# Hybridisation and f occupancy from the photoemission edge at $N=\infty$

The f removal spectrum of an Anderson impurity of infinite degeneracy has a closed form next to the Fermi level. This page derives that form and inverts it for a model of an α-Ce film at low temperature. On the premise that both lie in the range of this form, two integrated intensities give the low-energy scale, the f occupancy, the hybridisation and the bare f level, each with its error.

## The data

The binding energy $E$ is counted positive below the Fermi level. Let $S_1$ be the fraction of the total f emission in the bin $0<E<w$, and $S_2$ the fraction in the bin $w<E<2w$, with $w$ = 15 meV. Let $E_{\max}$ be the position of the broad maximum at higher binding energy.

The values below were made for this exercise and are rounded as data are. The parameters inferred from them belong to the model and are not properties of cerium.

| Quantity | Value | Standard deviation |
|---|---|---|
| $S_1$ | 0.0385 | 0.0004 |
| $S_2$ | 0.0211 | 0.0003 |
| $E_{\max}$ | 0.81 eV | 0.07 eV |

Both fractions were obtained by dividing by the same total area, which carries a further relative standard deviation $s_0$ = 5 %. All these errors are independent. We infer the parameters from $S_1$ and $S_2$ and keep $E_{\max}$ as a check.

## Model and conventions

Each Ce site is treated as an independent impurity at zero temperature. Its f level has energy $\varepsilon_f$ and $N$ degenerate orbitals $m$. The repulsion is infinite, so states with more than one f electron are projected out. Energies are measured from the Fermi level, and

$$
H=\sum_{m=1}^{N}\left[\varepsilon_f f_m^\dagger f_m+\int_{-D}^{D}d\varepsilon\,\Big(\varepsilon\,c_{\varepsilon m}^\dagger c_{\varepsilon m}+\sqrt{\Delta/\pi}\,\big(f_m^\dagger c_{\varepsilon m}+c_{\varepsilon m}^\dagger f_m\big)\Big)\right]. \tag{1}
$$

The band operators are normalised per unit energy, and the hybridisation $\Delta$ is constant across the band. We take $N\to\infty$ at fixed

$$
\Gamma=\frac{N\Delta}{\pi}.
$$

The band depth is an assumed parameter, $D$ = 5 eV. An assumed degeneracy $N$ = 6 serves to convert $\Gamma$ into $\Delta$ at the end.

The removal spectrum $\rho(E)$ is defined from the ground state $|\Psi\rangle$, of energy $E_0$. The weight $\rho(E)\,dE$ is the sum of $|\langle n|f_m|\Psi\rangle|^2$ over all $m$ and all final states $n$ whose energy $E_n-E_0$ lies in the interval $dE$. By completeness its integral is the f occupancy $n_f$. We take the f signal to be proportional to $\rho(E)$, with a constant but unknown factor, no background and no instrumental broadening. The data are then integrals of $\rho/n_f$.

## Ground state

Let $|0\rangle$ be the filled Fermi sea with an empty f level, and set its energy to zero. Moving an electron from depth $y$ in the band into the f level gives

$$
|y\rangle=\frac{1}{\sqrt N}\sum_m f_m^\dagger c_{-y,m}|0\rangle,\qquad 0<y<D,
$$

with energy $\varepsilon_f+y$ and coupling $\langle y|H|0\rangle=\sqrt\Gamma$. Moving the f electron on into an empty band state has the matrix element $\sqrt{\Gamma/N}$, which vanishes in the limit. The states $|0\rangle$ and $|y\rangle$ therefore form a closed space at $N=\infty$.

Write the lowest state in this space and its energy as

$$
|\Psi\rangle=\sqrt Z\left[|0\rangle+\int_0^D dy\,a(y)|y\rangle\right],\qquad E_0=\varepsilon_f-\delta .
$$

Here $Z=1-n_f$ is the probability of an empty f level, and $\delta$ is the energy gained relative to the bottom of the $|y\rangle$ continuum. Projecting the Schrödinger equation on $|y\rangle$ gives $a(y)=-\sqrt\Gamma/(\delta+y)$. Projecting it on $|0\rangle$ gives $E_0=\sqrt\Gamma\int_0^D a\,dy$, that is,

$$
\varepsilon_f=\delta-\Gamma L,\qquad L=\ln\left(1+\frac D\delta\right). \tag{2}
$$

For $\delta>0$ the right side of the first equation rises monotonically from $-\infty$ to $+\infty$, so there is one positive root. Normalisation gives

$$
\frac{n_f}{Z}=\int_0^D\frac{\Gamma\,dy}{(\delta+y)^2}=\frac{\Gamma D}{\delta(D+\delta)}. \tag{3}
$$

## Removal spectrum

Removing the f electron leaves an empty f level and one band hole:

$$
f_m|\Psi\rangle=\sqrt{\frac ZN}\int_0^D dy\,a(y)\,c_{-y,m}|0\rangle .
$$

Summed over $m$, the hole depth has the distribution

$$
P(y)=\frac{Z\Gamma}{(\delta+y)^2},\qquad \int_0^D P\,dy=n_f . \tag{4}
$$

The hole can be refilled through its own channel $m$ alone, with a matrix element $\sqrt{\Gamma/N}\to0$. The other $N-1$ channels hybridise with strength $\sqrt{\Gamma(N-1)/N}\to\sqrt\Gamma$. The hole is thus a spectator, and the rest of the system evolves as $|0\rangle$ does in the closed space above. If that rest ends with an excitation energy $x$ above $E_0$, the binding energy is $E=y+x$. Hence $\rho$ is the convolution of $P$ with the spectral distribution of $|0\rangle$.

Eliminating the states $|y\rangle$ gives the resolvent

$$
G(x)=\langle0|\frac{1}{E_0+x-H}|0\rangle=\left[E_0+x-\Gamma\int_0^D\frac{dy}{x-\delta-y}\right]^{-1}.
$$

Its spectral weight has three pieces.

1. There is a pole at $x=0$ by (2), and its residue is $Z$ by (3).
2. There is a continuum at $x=\delta+u$ with $0<u<D$. Its density $B=-\operatorname{Im}G(x+i0)/\pi$ is

$$
B(u)=\frac{\Gamma}{h(u)^2+\pi^2\Gamma^2},\qquad h(u)=\varepsilon_f+u-\Gamma\ln\frac{u}{D-u}. \tag{5}
$$

3. For $x>D+\delta$ the function $1/G$ rises monotonically from $-\infty$ to $+\infty$. This gives one more pole, whose residue we call $Z_+$.

The three weights add up to one, so the last two together carry $1-Z=n_f$.

### Pole part

The pole at $x=0$ describes final states in which the impurity has relaxed to its ground state and the hole carries all the energy. It contributes $ZP(E)$:

$$
\boxed{\rho_{\rm pole}(E)=(1-n_f)^2\,\frac{N\Delta/\pi}{(\delta+E)^2}},\qquad 0<E<D. \tag{6}
$$

By (4), its total weight is $n_f(1-n_f)$.

### Continuum part

The other two pieces, convolved with $P$, give a continuum of weight $n_f\cdot n_f=n_f^2$. Since $x\ge\delta$ and $y\ge0$ for these states, it starts at $E=\delta$, that is, at an energy $-\delta$ relative to the Fermi level. The upper pole does not contribute below $E=D+\delta$, so

$$
\rho_{\rm cont}(E)=Z\Gamma\int_0^{E-\delta}\frac{B(u)\,du}{(E-u)^2},\qquad \delta<E<D+\delta . \tag{7}
$$

The two weights add up to $n_f(1-n_f)+n_f^2=n_f$, as completeness requires.

The density $B$ takes its largest value, $1/(\pi^2\Gamma)$, wherever $h=0$. The slope $h'=1-\Gamma D/[u(D-u)]$ is positive between $u_\pm=\tfrac12D\,(1\pm\sqrt{1-4\Gamma/D})$, provided $D>4\Gamma$. If also $h(u_-)<0<h(u_+)$, this rising branch has one zero $u^*$. It defines the renormalised level

$$
\varepsilon_f^*=-(\delta+u^*)=\varepsilon_f-\delta+\Gamma\ln\frac{D-u^*}{u^*}. \tag{8}
$$

The spectral distribution of $|0\rangle$ thus has a maximum at $x=|\varepsilon_f^*|$. We locate the corresponding maximum of the convolution (7) numerically below.

## Inversion

We take $2w\le\delta<D$ as a premise for all that follows, so that both bins lie below the onset of the continuum. Eliminating $\Gamma$ from (6) with (3) gives the normalised spectrum in the bins:

$$
\frac{\rho(E)}{n_f}=\frac{C\,\delta}{(\delta+E)^2},\qquad C=Z\left(1+\frac\delta D\right).
$$

Integration over each bin yields

$$
S_1=\frac{Cw}{\delta+w},\qquad S_2=\frac{C\,\delta\,w}{(\delta+w)(\delta+2w)} .
$$

The ratio $S_1/S_2=1+2w/\delta$ depends on neither $C$ nor $D$. The parameters follow one after another:

$$
\delta=\frac{2wS_2}{S_1-S_2},\qquad Z=S_1\,\frac{1+\delta/w}{1+\delta/D},\qquad \Gamma=\frac{1-Z}{Z}\,\delta\left(1+\frac\delta D\right). \tag{9}
$$

Equation (2) then gives $\varepsilon_f$. A necessary condition for a solution with $2w\le\delta$ is $1<S_1/S_2\le2$. The measured ratio of the exercise, 1.82, satisfies it.

## How the errors carry through

We work to first order in the errors, with $w$ and $D$ fixed. The logarithmic differentials of (9) are

$$
d\ln\delta=\kappa\,(d\ln S_2-d\ln S_1),\qquad \kappa=\frac{S_1}{S_1-S_2}=1+\frac{\delta}{2w},
$$

$$
d\ln Z=d\ln S_1+\lambda\,d\ln\delta,\qquad \lambda=\frac{\delta}{\delta+w}-\frac{\delta}{D+\delta},
$$

$$
d\ln\Gamma=-\frac{d\ln S_1}{n_f}+\mu\,d\ln\delta,\qquad \mu=1+\frac{\delta}{D+\delta}-\frac{\lambda}{n_f}.
$$

The last line uses $d\ln[(1-Z)/Z]=-d\ln Z/n_f$. Differentiating (2), and using $\Gamma D/(D+\delta)=\delta\,n_f/Z$ from (3), gives

$$
d\varepsilon_f=\frac{\delta}{Z}\,d\ln\delta-\Gamma L\,d\ln\Gamma .
$$

Each parameter $X$ therefore obeys $dX=a_X\,d\ln S_1+b_X\,d\ln\delta$, with these coefficients:

| $X$ | $a_X$ | $b_X$ |
|---|---|---|
| $\delta$ | $0$ | $\delta$ |
| $n_f$ | $-Z$ | $-Z\lambda$ |
| $\Gamma$ | $-\Gamma/n_f$ | $\Gamma\mu$ |
| $\varepsilon_f$ | $\Gamma L/n_f$ | $\delta/Z-\Gamma L\mu$ |

Write $d\ln S_i=e_i+e_0$. Here $e_i$ is the relative error of bin $i$, whose standard deviation $s_i$ is the tabulated one divided by $S_i$. The shared normalisation error $e_0$ has standard deviation $s_0$. Then $dX=(a_X-\kappa b_X)e_1+\kappa b_Xe_2+a_Xe_0$, and independence gives

$$
\sigma_X^2=(a_X-\kappa b_X)^2s_1^2+(\kappa b_X)^2s_2^2+a_X^2s_0^2 . \tag{10}
$$

Because $a_\delta=0$, the normalisation error drops out of $\delta$. The relative error of the ratio $S_1/S_2$ enters $\delta$ multiplied by $\kappa$, which is at least 2 for $2w\le\delta$ and grows as the bins are narrowed.

## Inferred parameters

The data give $\kappa$ = 2.21, $\lambda$ = 0.701 and $\mu$ = 0.201. Equations (2), (9) and (10) then yield:

| Parameter | Value | Share of the variance due to $s_0$ |
|---|---|---|
| $\delta$ | (36.4 ± 1.4) meV | 0 |
| $n_f$ | 0.869 ± 0.007 | 83 % |
| $\Gamma$ | (0.243 ± 0.015) eV | 91 % |
| $\varepsilon_f$ | (-1.16 ± 0.07) eV | 96 % |

With the assumed degeneracy, $\Delta=\pi\Gamma/N$ = (127 ± 8) meV. The scale $\delta$ exceeds $2w$ by more than three standard deviations, so this solution stays consistent with the premise across that error range.

The normalisation supplies more than three quarters of the variance of $n_f$, $\Gamma$ and $\varepsilon_f$. Removing that error would therefore improve these three parameters more than removing both bin errors would.

The pole part has weight $n_f(1-n_f)$ = 0.114 and the continuum has weight $n_f^2$ = 0.755. The two bins contain the fraction $(S_1+S_2)/Z$ = 0.46 of the pole part, and the rest of it lies in the tail of (6). The upper pole of $G$ has the residue $Z_+$ = 2.9 × 10⁻⁶.

## Check against the broad maximum

The inferred parameters satisfy the conditions for (8), which gives $\varepsilon_f^*$ = -0.77 eV. The continuum (7) has a maximum at $E$ = 0.87 eV, which exceeds $|\varepsilon_f^*|$ by 12 %. This maximum is closer to $|\varepsilon_f^*|$ than to the bare $|\varepsilon_f|$.

Adding the falling tail (6) moves the maximum of the full spectrum to 0.84 eV. The datum $E_{\max}$ = (0.81 ± 0.07) eV, which was not used in the inversion, agrees with this prediction within its standard deviation.

## Dependence on the assumed band depth

At fixed data, $\delta$ and $C$ do not depend on $D$. For $D\to\infty$, equation (9) gives the finite limits $Z\to C$ and $\Gamma\to\delta(1-C)/C$, whereas $\varepsilon_f$ diverges as $-\Gamma\ln(D/\delta)$. Inserting (2) into (5) removes the bare level from the spectrum:

$$
h(u)=\delta+u-\Gamma\ln\frac{u\,(D+\delta)}{\delta\,(D-u)}\;\longrightarrow\;\delta+u-\Gamma\ln\frac u\delta .
$$

At any fixed $E$, the spectrum thus tends to a limit set by $\delta$ and $\Gamma$. Repeating the inversion with a second assumed band depth shows the size of the changes:

| $D$ (eV) | $n_f$ | $\Gamma$ (eV) | $\varepsilon_f$ (eV) | $\varepsilon_f^*$ (eV) | Predicted $E_{\max}$ (eV) |
|---|---|---|---|---|---|
| 5 | 0.869 | 0.243 | -1.16 | -0.77 | 0.84 |
| 20 | 0.868 | 0.240 | -1.48 | -0.71 | 0.78 |

Both rows reproduce $S_1$ and $S_2$ by construction, and both match $E_{\max}$ within its standard deviation. Between them, $n_f$ and $\Gamma$ change by less than their standard deviations, while $\varepsilon_f$ changes by 4.5 times its own. For these two band depths the inversion (9) therefore gives the same $\delta$, $n_f$ and $\Gamma$ within the errors, but the value of $\varepsilon_f$ has to be quoted together with the $D$ that was assumed.

The removal spectrum $\rho(E)$, the sum of (6) and (7), is plotted on logarithmic axes for both band depths at fixed $S_1$ and $S_2$, together with the pole part alone for $D$ = 5 eV. Below $\delta$ = 36.4 meV only the pole part contributes, and the two spectra nearly coincide. Above it the continuum sets in and builds the broad maximum, which lies at 0.84 eV for $D$ = 5 eV and at 0.78 eV for $D$ = 20 eV, on either side of the marked datum $E_{\max}$.

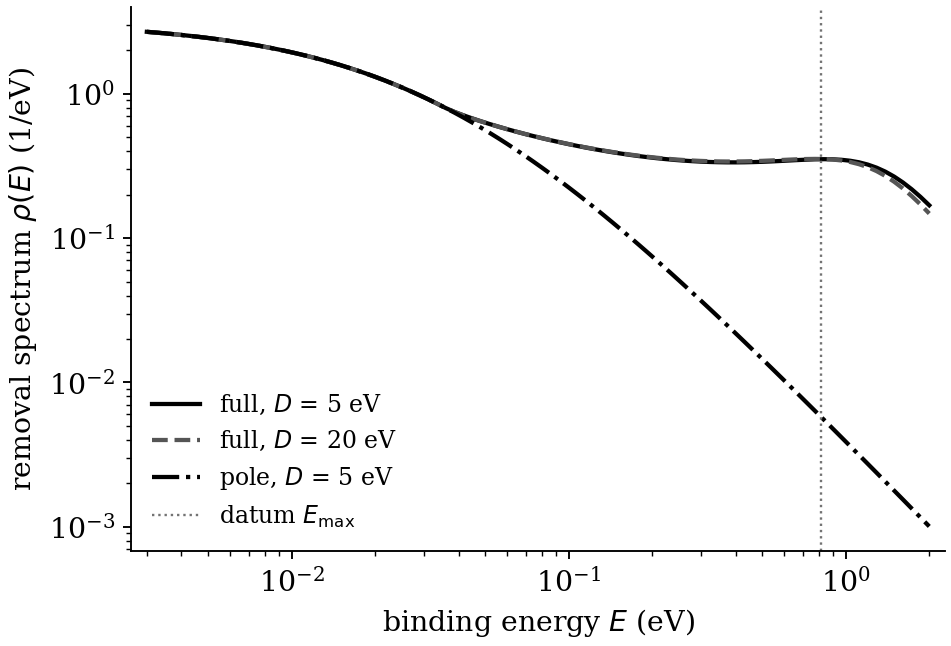

